An open chain of five sites holds three spin-up electrons and one spin-down electron, with hopping $t = 1.65$ eV and on-site repulsion $U$. The model is solved by exact diagonalisation and by collinear mean field, in which each spin feels only the average density of the other. The grey line keeps the densities of $U=0$.

**Task.** No density is drawn. From the energies alone, identify where mean field puts the down electron as $U\to\infty$: on an end site, on the site next to an end, in the middle, or spread over two sites.

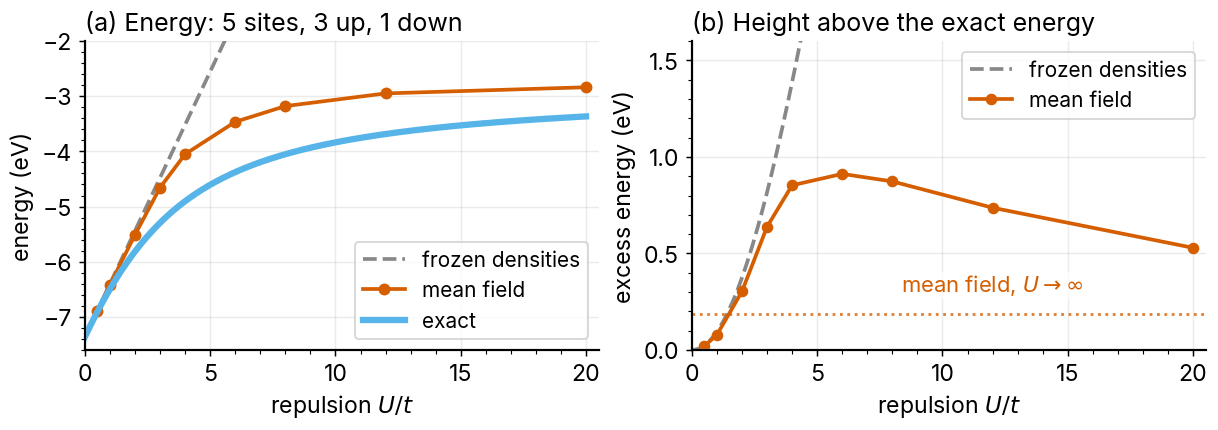

**Line of reasoning**

1. **Grey line, panel (a): what a slope means.** The slope $dE/dU$ is the double occupancy summed over the sites. The grey line climbs about 5.4 eV while $U/t$ grows by 5.6. Dividing by $t$ gives $5.4/(5.6\times1.65)\approx0.58$ doubly occupied sites, fixed because the densities are fixed.

2. **Orange curve, panel (a): the spins separate.** The same slope rule holds for the self-consistent mean field. Follow orange to the right-hand side: its slope has almost vanished, so the up and down densities hardly overlap. In the limit, each site belongs to one spin only. Three up electrons need at least three sites, which leaves the down electron one or two.

3. **Blue curve, panel (a): the reference.** At infinite $U$, four electrons on five sites leave one mobile hole. In the exact state it roams the whole chain, carrying the spin sequence along. A hole free on $L$ sites has the lowest energy $-2t\cos[\pi/(L+1)]$, here $-\sqrt3\,t$. Blue is still climbing towards this value at the right edge.

4. **Dotted line, panel (b): the fingerprint.** A pinned down electron is a wall for the hole, which then has only the longest remaining segment to move in:

| Down electron | Hole's segment | Energy | Excess over exact |
|---|---|---|---|
| end site | 4 sites | $-1.618\,t$ | 0.19 eV |
| next to an end | 3 sites | $-1.414\,t$ | 0.52 eV |
| middle | 2 sites | $-t$ | 1.21 eV |

 Spreading the down electron over two neighbouring sites jams the up electrons on the other three, and again gives $-t$. Compare the last column with the height of the dotted line: only one row fits.

5. **Orange points, panel (b): the approach.** The last point lies close to the second row's value, but the curve is still falling there. Measure the last two points from the dotted line instead: their heights have a ratio of about 1.6, close to $20/12\approx1.7$. That is the $t^2/U$ decay expected of virtual hops, whose energy gain mean field captures only in part.

**Answer.** The down electron sits on an end site. The error that survives at infinite repulsion is a confinement energy: mean field has shortened the hole's box by one site.

Run time: the calculation behind this took 4.9 s (wall time) on one thread of Intel Xeon at 2.6 GHz. The host was shared, so the time is rough.
